# Exponential accuracy of Ehrenfest's adiabatic invariant

An oscillator of energy $E$ and angular frequency $\omega$ has the action $J=E/\omega$. When $\omega$ is swept from one value to another on a time scale $\tau$, Ehrenfest's adiabatic principle states that the final action tends to the initial action as $\tau$ grows. We derive the change of $J$ at every $\tau$ for a hyperbolic-tangent sweep and prove that it falls exponentially with $\tau$. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

**P1. The oscillator.** A constant capacitance $C$ is connected across an inductance $L(t)$ whose time dependence is prescribed. The circuit is linear and lossless, and no source drives it. With the flux $\Phi$ in the inductor as coordinate and the capacitor charge $Q$ as conjugate momentum, the Hamiltonian is the energy $E=K+U$, where

$$K=\frac{Q^2}{2C},\qquad U=\frac{\Phi^2}{2L}=\frac12C\omega^2\Phi^2,\qquad \omega^2=\frac1{LC}. \tag{1}$$

A dot denotes a time derivative. Hamilton's equations are $\dot\Phi=Q/C$ and $\dot Q=-C\omega^2\Phi$. Since $C$ is constant, they combine to

$$\ddot\Phi+\omega^2(t)\,\Phi=0. \tag{2}$$

**P2. The sweep.** For $\tau>0$ and two different positive angular frequencies $\omega_1$ and $\omega_2$,

$$\omega^2(t)=A+B\tanh\frac t\tau,\qquad A=\frac{\omega_1^2+\omega_2^2}2,\qquad B=\frac{\omega_2^2-\omega_1^2}2. \tag{3}$$

The positive root $\omega(t)$ therefore moves monotonically from $\omega_1$ at $t\to-\infty$ to $\omega_2$ at $t\to+\infty$. We write $\omega_{\min}$ and $\omega_{\max}$ for the smaller and the larger end frequency, and $J_1$ and $J_2$ for the early and late limits of $J$.

**P3. The ensemble.** All oscillators start with the same action $J_1>0$, and their initial phase $\varphi$ is distributed uniformly over $[0,2\pi)$. Angle brackets denote the average over $\varphi$, and a star denotes complex conjugation. The motion is classical until Section 10.

## 2. The action and its rate of change

At fixed $\omega$, the orbit of energy $E$ is an ellipse in the $(\Phi,Q)$ plane. It can be parametrised by an angle $\theta$:

$$\Phi=\sqrt{\frac{2J}{C\omega}}\cos\theta,\qquad Q=-\sqrt{2JC\omega}\,\sin\theta. \tag{4}$$

Substitution in (1) gives $U=J\omega\cos^2\theta$ and $K=J\omega\sin^2\theta$, which add up to $E=J\omega$. The area of the ellipse is $\pi$ times the product of its semi-axes, so $\oint Q\,d\Phi=2\pi J$.

The rule of the old quantum theory, $\oint Q\,d\Phi=nh$ with integer $n$ and Planck's constant $h=2\pi\hbar$, thus reads $J=n\hbar$. A sweep carries an allowed orbit into the allowed orbit with the same $n$ if it leaves $J$ unchanged.

> **Predict.** Let $\omega$ increase. Does $J$ rise throughout a cycle, or does its rate of change alternate in sign?

Along a Hamiltonian trajectory, $\dot E$ equals the partial time derivative of the Hamiltonian. Hence $\dot E=C\omega\dot\omega\Phi^2=2U\dot\omega/\omega$, and the quotient rule gives

$$\dot J=\frac{\dot E}{\omega}-\frac{E\dot\omega}{\omega^2}=\frac{\dot\omega}{\omega^2}(U-K).$$

We use (4) with the instantaneous $\omega$ to define $\theta$ during the sweep. Then $U-K=J\omega\cos2\theta$, and

$$\frac{\dot J}{J}=\frac{\dot\omega}{\omega}\cos2\theta. \tag{5}$$

The rate alternates in sign as $\theta$ advances. Because $|\cos2\theta|\le1$ and $\omega$ is monotonic, integration of (5) gives a first bound:

$$\frac{\omega_{\min}}{\omega_{\max}}\le\frac{J_2}{J_1}\le\frac{\omega_{\max}}{\omega_{\min}}. \tag{6}$$

At the middle of the sweep, the prefactor in (5) is $\dot\omega/\omega=B/(2\tau A)$. It falls as $1/\tau$, but the duration of the sweep grows as $\tau$, and the bound (6) is independent of $\tau$. To find how far the positive and negative contributions cancel, we solve (2).

## 3. Two constants describe the sweep

> **Predict.** A complex solution of (2) starts as a pure wave $e^{-i\omega_1t}$. What form can it have long after the sweep?

At late times the frequency tends to $\omega_2$, so both $e^{-i\omega_2t}$ and $e^{+i\omega_2t}$ can appear. We look for a complex solution $u(t)$ with

$$u\simeq\frac{e^{-i\omega_1t}}{\sqrt{\omega_1}}\quad(t\to-\infty),\qquad u\simeq\frac{\alpha e^{-i\omega_2t}+\beta e^{i\omega_2t}}{\sqrt{\omega_2}}\quad(t\to+\infty). \tag{7}$$

Here $\simeq$ means that the difference of the two sides, and its time derivative, tend to zero. Sections 5 and 6 construct this solution and so prove that it exists.

A conservation law ties the constants $\alpha$ and $\beta$ together. Define $W=-\operatorname{Im}(u^*\dot u)$. By (2),

$$\dot W=-\operatorname{Im}\left(|\dot u|^2-\omega^2|u|^2\right)=0,$$

since the bracket is real. At early times $u^*\dot u\to-i$, so $W=1$. At late times

$$u^*\dot u\simeq-i\left(|\alpha|^2-|\beta|^2\right)+2\operatorname{Im}\left(\alpha\beta^*e^{-2i\omega_2t}\right).$$

The last term is real and does not contribute to $W$. Equating the early and late values gives

$$|\alpha|^2-|\beta|^2=1. \tag{8}$$

We define $R=|\beta/\alpha|^2$. Equation (8) implies $0\le R<1$ and

$$|\alpha|^2=\frac1{1-R},\qquad|\beta|^2=\frac R{1-R}. \tag{9}$$

## 4. The phase average

Because $W\ne0$, the solutions $u$ and $u^*$ are linearly independent. Every real solution is therefore the real part of a constant times $u$, and we write it as

$$\Phi(t)=\sqrt{\frac{2J_1}{C}}\,\operatorname{Re}\left[e^{-i\varphi}u(t)\right]. \tag{10}$$

At early times this is $\sqrt{2J_1/(C\omega_1)}\cos(\omega_1t+\varphi)$. Comparison with (4) shows that its action is $J_1$, and it defines the initial phase $\varphi$ of P3.

> **Predict.** Some initial phases may gain action and others lose it. Is the average change positive, negative or zero?

A complex number and its conjugate have the same real part, so we may replace the term $\beta e^{-i\varphi}e^{i\omega_2t}$ by its conjugate. At late times this gives

$$\Phi\simeq\sqrt{\frac{2J_1}{C\omega_2}}\,\operatorname{Re}\left[\left(\alpha e^{-i\varphi}+\beta^*e^{i\varphi}\right)e^{-i\omega_2t}\right].$$

By (4), the action is $C\omega_2/2$ times the squared amplitude. Thus

$$\frac{J_2}{J_1}=\left|\alpha e^{-i\varphi}+\beta^*e^{i\varphi}\right|^2=|\alpha|^2+|\beta|^2+2|\alpha\beta|\cos(2\varphi-\chi), \tag{11}$$

where $\chi$ is the argument of $\alpha\beta$. The cosine averages to zero under P3. With (9), the growth factor of the mean action is

$$G\equiv\frac{\langle J_2\rangle}{J_1}=|\alpha|^2+|\beta|^2=\frac{1+R}{1-R}. \tag{12}$$

The average change is positive whenever $R>0$, whichever way the frequency moves.

The extremes of (11) over $\varphi$ are $(|\alpha|\pm|\beta|)^2$. Dividing them by $|\alpha|^2-|\beta|^2=1$ gives

$$\frac{1-\sqrt R}{1+\sqrt R}\le\frac{J_2}{J_1}\le\frac{1+\sqrt R}{1-\sqrt R}. \tag{13}$$

The two extremes are reciprocals, and $G$ is their arithmetic mean. Both the average and the range of outcomes are now fixed by the single number $R$.

## 5. Reduction to the hypergeometric equation

> **Predict.** Which new independent variable makes $\omega^2$ linear and maps the whole time axis onto a finite interval?

A linear function of $\tanh(t/\tau)$ does both. We take

$$z=\frac12\left(1+\tanh\frac t\tau\right)=\frac1{1+e^{-2t/\tau}},$$

which runs from 0 to 1. Then $\omega^2=\omega_1^2(1-z)+\omega_2^2z$ and $\dot z=(2/\tau)\,z(1-z)$. Introduce the dimensionless quantities

$$p=\frac{\omega_1\tau}2,\qquad q=\frac{\omega_2\tau}2,\qquad\delta=q-p,\qquad\sigma=q+p,$$

and the operator $D=z(1-z)\,d/dz=(\tau/2)\,d/dt$. Multiplying (2) by $\tau^2/4$ gives

$$D^2u+\left[p^2(1-z)+q^2z\right]u=0. \tag{14}$$

> **Predict.** Which power of $z$ behaves as $e^{-i\omega_1t}$ at early times? Which power of $1-z$ behaves as $e^{-i\omega_2t}$ at late times?

The definition of $z$ gives $z/(1-z)=e^{2t/\tau}$. Hence $z^{-ip}\simeq e^{-i\omega_1t}$ as $z\to0$, and $(1-z)^{iq}\simeq e^{-i\omega_2t}$ as $z\to1$, with the powers defined through the real logarithm. We factor out both:

$$u=\frac{g(z)F(z)}{\sqrt{\omega_1}},\qquad g=z^{-ip}(1-z)^{iq}. \tag{15}$$

Differentiation gives $Dg=-i\mu g$, where $\mu=p(1-z)+qz$, and $D\mu=\delta\,z(1-z)$. Applying the product rule twice,

$$D^2(gF)=g\left[D^2F-2i\mu\,DF-\left(\mu^2+i\delta\,z(1-z)\right)F\right].$$

Two further identities follow by expansion, with a prime denoting $d/dz$:

$$p^2(1-z)+q^2z-\mu^2=\delta^2z(1-z),$$

$$D^2F=z(1-z)\left[z(1-z)F''+(1-2z)F'\right].$$

When these are inserted in (14), every term contains the factor $g\,z(1-z)$. Dividing by it and using $\mu=p+\delta z$ leaves

$$z(1-z)F''+\left[1-2ip-(2+2i\delta)z\right]F'-i\delta(1+i\delta)F=0. \tag{16}$$

This is Gauss's hypergeometric equation,

$$z(1-z)F''+\left[c-(a+b+1)z\right]F'-abF=0,$$

with the parameters

$$a=i\delta,\qquad b=1+i\delta,\qquad c=1-2ip.$$

> **Predict.** Near $z=0$ this equation has one solution that tends to 1 and another that behaves as $z^{1-c}$. Which one does (7) require?

The second behaves as $z^{2ip}$. It would turn the factor $z^{-ip}$ in (15) into $z^{ip}\simeq e^{+i\omega_1t}$, which (7) excludes. We need the first, the hypergeometric series

$$F={}_2F_1(a,b;c;z)=1+\frac{ab}{c}z+\cdots,$$

which converges for $|z|<1$ because $c$ is neither zero nor a negative integer. The corrections to the early form of $u$ are of order $z$. The operator $D$ preserves that order, so the first condition in (7) holds for the time derivative too.

## 6. Reading off the late-time amplitudes

Late times correspond to $z\to1$. Gauss's connection formula, valid for $0<z<1$ when $c-a-b$ is not an integer, states that

$${}_2F_1(a,b;c;z)=\frac{\Gamma(c)\Gamma(c-a-b)}{\Gamma(c-a)\Gamma(c-b)}\,S_1+(1-z)^{c-a-b}\,\frac{\Gamma(c)\Gamma(a+b-c)}{\Gamma(a)\Gamma(b)}\,S_2.$$

Here $\Gamma$ is the gamma function, and

$$S_1={}_2F_1(a,b;a+b-c+1;1-z),\qquad S_2={}_2F_1(c-a,c-b;c-a-b+1;1-z)$$

are power series in $1-z$ that tend to 1 as $z\to1$. For our parameters,

$$c-a-b=-2iq,\qquad c-a=1-i\sigma,\qquad c-b=-i\sigma.$$

The first of these is imaginary and nonzero, so the formula applies.

> **Predict.** After multiplication by $g$, which of the two terms supplies $\beta$?

As $z\to1$, the factor $z^{-ip}$ tends to 1. The first term then carries $(1-z)^{iq}\simeq e^{-i\omega_2t}$ and supplies $\alpha$. The second carries $(1-z)^{iq-2iq}\simeq e^{+i\omega_2t}$ and supplies $\beta$. The corrections and their time derivatives are of order $1-z$, so the second condition in (7) holds. The normalisations in (7) and (15) differ by $\sqrt{\omega_2/\omega_1}=\sqrt{q/p}$, and therefore

$$\alpha=\sqrt{\frac qp}\,\frac{\Gamma(1-2ip)\,\Gamma(-2iq)}{\Gamma(1-i\sigma)\,\Gamma(-i\sigma)},\qquad\beta=\sqrt{\frac qp}\,\frac{\Gamma(1-2ip)\,\Gamma(2iq)}{\Gamma(i\delta)\,\Gamma(1+i\delta)}. \tag{17}$$

To take the moduli, put $w=iy$, with $y$ real and nonzero, in Euler's reflection formula $\Gamma(w)\Gamma(1-w)=\pi/\sin\pi w$. Use $\Gamma(1-iy)=-iy\,\Gamma(-iy)$, $\Gamma(-iy)=\Gamma(iy)^*$ and $\sin(i\pi y)=i\sinh\pi y$. The result is

$$|\Gamma(iy)|^2=\frac{\pi}{y\sinh\pi y},\qquad|\Gamma(1+iy)|^2=\frac{\pi y}{\sinh\pi y}.$$

The denominators in (17) thus have squared moduli $\pi^2/\sinh^2\pi\sigma$ and $\pi^2/\sinh^2\pi\delta$. The two numerators, including the square root, share the squared modulus

$$\frac qp\cdot\frac{2\pi p}{\sinh2\pi p}\cdot\frac{\pi}{2q\sinh2\pi q}=\frac{\pi^2}{\sinh2\pi p\,\sinh2\pi q}.$$

Dividing gives

$$|\alpha|^2=\frac{\sinh^2\pi\sigma}{\sinh2\pi p\,\sinh2\pi q},\qquad|\beta|^2=\frac{\sinh^2\pi\delta}{\sinh2\pi p\,\sinh2\pi q}. \tag{18}$$

> **Predict.** Equation (8) was not used to obtain (18). Which identity must make the two agree?

It is $\sinh^2x-\sinh^2y=\sinh(x+y)\sinh(x-y)$. With $x=\pi\sigma$ and $y=\pi\delta$, the right side is $\sinh2\pi q\,\sinh2\pi p$, so the two expressions in (18) differ by 1, as required.

## 7. The result

The common denominator in (18) cancels in $R=|\beta/\alpha|^2$. Restoring the frequencies and using (12),

$$\boxed{\;\frac{\langle J_2\rangle}{J_1}=\frac{1+R}{1-R},\qquad R=\frac{\sinh^2\left[\pi\tau(\omega_2-\omega_1)/2\right]}{\sinh^2\left[\pi\tau(\omega_1+\omega_2)/2\right]}\;} \tag{19}$$

This holds under P1–P3 for every $\tau>0$. It is unchanged when $\omega_1$ and $\omega_2$ are exchanged, so upward and downward sweeps increase the mean action by the same factor. The mean final energy is $\omega_2\langle J_2\rangle$, which is $G\omega_2/\omega_1$ times the initial energy.

> **Predict.** Can lengthening the sweep ever increase $R$?

It cannot. With $x=\pi|\delta|$ and $y=\pi\sigma$, both proportional to $\tau$, logarithmic differentiation gives

$$\tau\frac{d\ln R}{d\tau}=2x\coth x-2y\coth y.$$

The function $x\coth x$ increases for $x>0$, because its derivative is $(\sinh x\cosh x-x)/\sinh^2x>0$. Since $x<y$, the right side is negative. Both $R$ and $G$ decrease strictly with $\tau$.

## 8. The fast sweep

> **Predict.** Find $G$ for an instantaneous jump of frequency without using (19). Which quantities are continuous across the jump?

The rates $\dot\Phi$ and $\dot Q$ remain bounded, so $\Phi$ and $Q$ are continuous. By (1), $K$ is unchanged and $U$ is multiplied by $\omega_2^2/\omega_1^2$. Before the jump, the phase averages of $K$ and $U$ are both $J_1\omega_1/2$. Adding the two parts after the jump and dividing by $J_1\omega_2$ gives

$$G_0=\frac{\omega_1}{2\omega_2}\left(1+\frac{\omega_2^2}{\omega_1^2}\right)=\frac{\omega_1^2+\omega_2^2}{2\omega_1\omega_2}. \tag{20}$$

Now let $\tau\to0$ in (19). Since $\sinh x/x\to1$,

$$R\to R_0=\left(\frac{\omega_2-\omega_1}{\omega_2+\omega_1}\right)^2. \tag{21}$$

Then

$$\frac{1+R_0}{1-R_0}=\frac{(\omega_2+\omega_1)^2+(\omega_2-\omega_1)^2}{(\omega_2+\omega_1)^2-(\omega_2-\omega_1)^2}=G_0,$$

in agreement with (20). The extremes in (13) become $\omega_{\min}/\omega_{\max}$ and $\omega_{\max}/\omega_{\min}$, so a jump attains the bound (6).

## 9. The slow sweep

> **Predict.** At large $\tau$, each hyperbolic sine in (19) grows exponentially. Which frequency sets the decay of their ratio: the mean, the difference, the larger or the smaller?

For $x>0$, write $\sinh x=\frac12e^x(1-e^{-2x})$. The leading exponentials combine to $e^{-2\pi(\sigma-|\delta|)}$, and $\sigma-|\delta|=\omega_{\min}\tau$. The smaller frequency sets the decay, and (19) can be rewritten as

$$R=e^{-2\pi\omega_{\min}\tau}\left[\frac{1-e^{-\pi\tau|\omega_2-\omega_1|}}{1-e^{-\pi\tau(\omega_1+\omega_2)}}\right]^2. \tag{22}$$

The fraction in brackets is less than 1, because $|\omega_2-\omega_1|<\omega_1+\omega_2$. It exceeds its own numerator, because its denominator is less than 1. Using $(1-x)^2\ge1-2x$, we obtain

$$1-2e^{-\pi\tau|\omega_2-\omega_1|}<R\,e^{2\pi\omega_{\min}\tau}<1. \tag{23}$$

Thus $e^{-2\pi\omega_{\min}\tau}$ is an upper bound on $R$ at every $\tau$. It is also the asymptotic form of $R$, with a relative error controlled by $\pi\tau|\omega_2-\omega_1|$.

The mean fractional gain is $G-1=2R/(1-R)$, an increasing function of $R$. The upper bound in (23) therefore gives

$$0<G-1<\frac{2}{e^{2\pi\omega_{\min}\tau}-1}, \tag{24}$$

and the ratio of $G-1$ to $2e^{-2\pi\omega_{\min}\tau}$ tends to 1 as $\tau\to\infty$. This is the exponential accuracy of the invariant. For every positive integer $k$, the product $\tau^k(G-1)$ tends to zero, so every coefficient of an asymptotic expansion of $G-1$ in powers of $1/\tau$ vanishes.

> **Predict.** Does a single orbit conserve its action with the same exponent as the ensemble mean?

By (13), the largest fractional gain is $2\sqrt R/(1-\sqrt R)$, and the largest fractional loss is the smaller quantity $2\sqrt R/(1+\sqrt R)$. For every initial phase, therefore,

$$\left|\frac{J_2}{J_1}-1\right|\le\frac{2\sqrt R}{1-\sqrt R}<\frac{2}{e^{\pi\omega_{\min}\tau}-1}. \tag{25}$$

The largest change on a single orbit decays with half the exponent of the mean. It comes from the cosine term in (11), which is of first order in $|\beta|$ and which the phase average removes. Equation (25) proves Ehrenfest's principle for this sweep, orbit by orbit.

## 10. The quantum number

**P4. Quantisation.** Let $\hat\Phi$ and $\hat Q$ be operators with $[\hat\Phi,\hat Q]=i\hbar$ and the Hamiltonian of P1. In place of P3, let the oscillator start in the energy eigenstate $|n\rangle$ of frequency $\omega_1$. Angle brackets now denote expectation values in that state.

> **Predict.** The action levels are now $\hbar(n+\frac12)$. Does $G$ multiply $n$ or $n+\frac12$?

The Heisenberg equations are linear and have the form (2), so the same function $u$ solves them:

$$\hat\Phi=\sqrt{\frac{\hbar}{2C}}\left(\hat a_1u+\hat a_1^\dagger u^*\right),\qquad\hat Q=C\,\frac{d\hat\Phi}{dt}.$$

These give $[\hat\Phi,\hat Q]=i\hbar W[\hat a_1,\hat a_1^\dagger]$, and $W=1$ requires $[\hat a_1,\hat a_1^\dagger]=1$. At early times the energy is $\hbar\omega_1(\hat a_1^\dagger\hat a_1+\frac12)$, so $\hat a_1$ is the initial lowering operator.

Collecting the coefficient of $e^{-i\omega_2t}$ at late times identifies the final lowering operator as $\hat a_2=\alpha\hat a_1+\beta^*\hat a_1^\dagger$. By (8) it obeys the same commutation rule. The final number operator is

$$\hat n_2=\hat a_2^\dagger\hat a_2=|\alpha|^2\hat a_1^\dagger\hat a_1+|\beta|^2\hat a_1\hat a_1^\dagger+\alpha\beta\,\hat a_1^2+\alpha^*\beta^*\hat a_1^{\dagger2}.$$

The last two terms change $n$ by two and have zero expectation in $|n\rangle$. Hence $\langle\hat n_2\rangle=|\alpha|^2n+|\beta|^2(n+1)$, and (8) and (12) turn this into

$$\langle\hat n_2\rangle+\tfrac12=G\left(n+\tfrac12\right). \tag{26}$$

The classical factor multiplies $n+\frac12$. Starting from the ground state, the sweep creates on average $(G-1)/2=R/(1-R)$ quanta.

We can also bound the probability $P_n$ that the final quantum number differs from $n$. Any nonzero change has a square of at least 1, so $P_n\le\langle(\hat n_2-n)^2\rangle$. This expectation is the squared norm of

$$(\hat n_2-n)|n\rangle=(2n+1)|\beta|^2|n\rangle+\alpha\beta\sqrt{n(n-1)}\,|n-2\rangle+\alpha^*\beta^*\sqrt{(n+1)(n+2)}\,|n+2\rangle,$$

where the middle term is absent for $n<2$. The states are orthonormal, so (9) gives

$$P_n\le\frac{2(n^2+n+1)R+(2n+1)^2R^2}{(1-R)^2}. \tag{27}$$

At fixed $n$, equations (23) and (27) show that the probability of changing the quantum number vanishes exponentially with $\tau$.

## 11. Numerical illustration: a flux-tuned niobium LC resonator

We represent the resonator by a model circuit that obeys P1, with an assumed capacitance $C$ of 0.5 pF. Let $f$ be the applied tuning flux in units of the flux quantum $h/2e$, where $e$ in this ratio is the elementary charge. We assume that this flux does not drive $\Phi$ and that it sets the inductance through the tuning law

$$\frac1L=\frac{\cos\pi f}{L_0},\qquad0\le f<\tfrac12,$$

with an assumed $L_0$ of 1 nH. No measured property of niobium enters, and the results are those of this model.

The flux is lowered from $f$ = 0.35 to $f$ = 0.1 along the waveform

$$f(t)=\frac1\pi\arccos\left[L_0C\left(A+B\tanh\frac t\tau\right)\right],$$

which realises P2. The inductance falls from 2.20 nH to 1.05 nH. The frequency $\omega/2\pi$ rises from 4.80 GHz to 6.94 GHz, so $\omega_{\min}=\omega_1$. The initial period $2\pi/\omega_1$ is 209 ps.

Equations (19), (21) and (25) give the following values.

| $\tau$ (ps) | $R$ | $e^{-2\pi\omega_1\tau}$ | Mean gain $G-1$ | Largest gain $2\sqrt R/(1-\sqrt R)$ |
|---|---|---|---|---|
| jump | 0.0334 | 1 | 0.0691 | 0.447 |
| 1 | 0.0333 | 0.828 | 0.0688 | 0.446 |
| 20 | 0.00755 | 0.0227 | 0.0152 | 0.190 |
| 100 | 5.82 × 10⁻⁹ | 5.99 × 10⁻⁹ | 1.16 × 10⁻⁸ | 1.53 × 10⁻⁴ |
| 200 | 3.59 × 10⁻¹⁷ | 3.59 × 10⁻¹⁷ | 7.18 × 10⁻¹⁷ | 1.20 × 10⁻⁸ |

At 1 ps, $R$ lies below the sudden value by the fraction 0.0043. At 200 ps, it lies below the exponential form by the fraction 4.2 × 10⁻⁴.

> **Predict.** The mean gain is to be held to a tolerance $\varepsilon$ of 1 × 10⁻⁶. Must the main part of the sweep last for many periods of the resonator?

Setting the upper bound in (24) equal to $\varepsilon$ gives a sufficient time scale,

$$\tau_{\mathrm b}=\frac{\ln(1+2/\varepsilon)}{2\pi\omega_1},$$

which is 76.6 ps. The shortest admissible $\tau$ solves $R=\varepsilon/(2+\varepsilon)$, and the root is unique because $R$ decreases strictly. Solving with (19) gives 76.2 ps.

Since $t=(\tau/2)\ln[z/(1-z)]$, the squared frequency passes from one tenth to nine tenths of its total change in the time $\tau\ln9$. For the shortest admissible sweep this is 167 ps, less than one initial period.

The fractional gain of action is plotted against $\tau$ for the sweep from 4.80 GHz to 6.94 GHz, both as the mean $G-1$ and as the largest gain on a single orbit. Each curve starts near its sudden value and approaches its bound, (24) or (25), from below, and on the logarithmic scale the largest gain ends up falling with half the slope of the mean. The mean crosses the tolerance $\varepsilon$ at 76.2 ps, which marks the shortest admissible sweep.

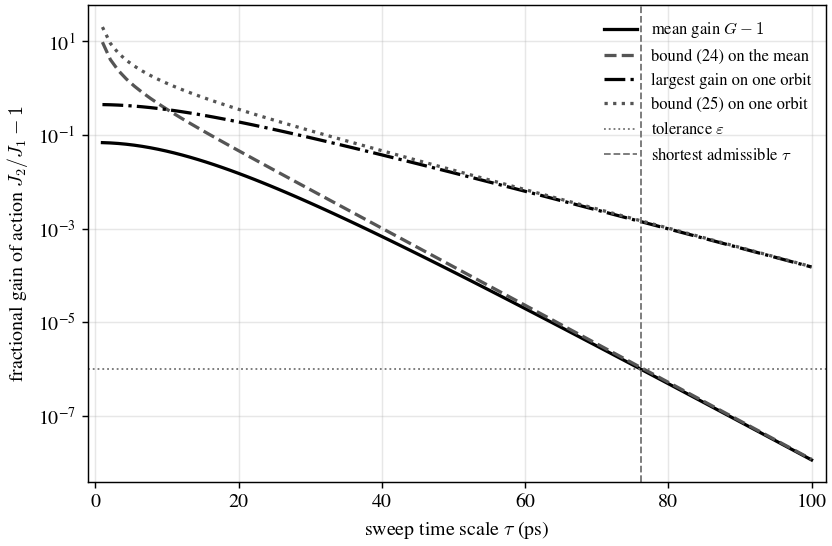

In that sweep the mean classical energy is multiplied by 1.45, while the mean action grows by the fraction 1 × 10⁻⁶. The largest fractional change of action on a single orbit is 0.00142. A resonator that starts in its quantum ground state ends with a mean photon number of 5.0 × 10⁻⁷.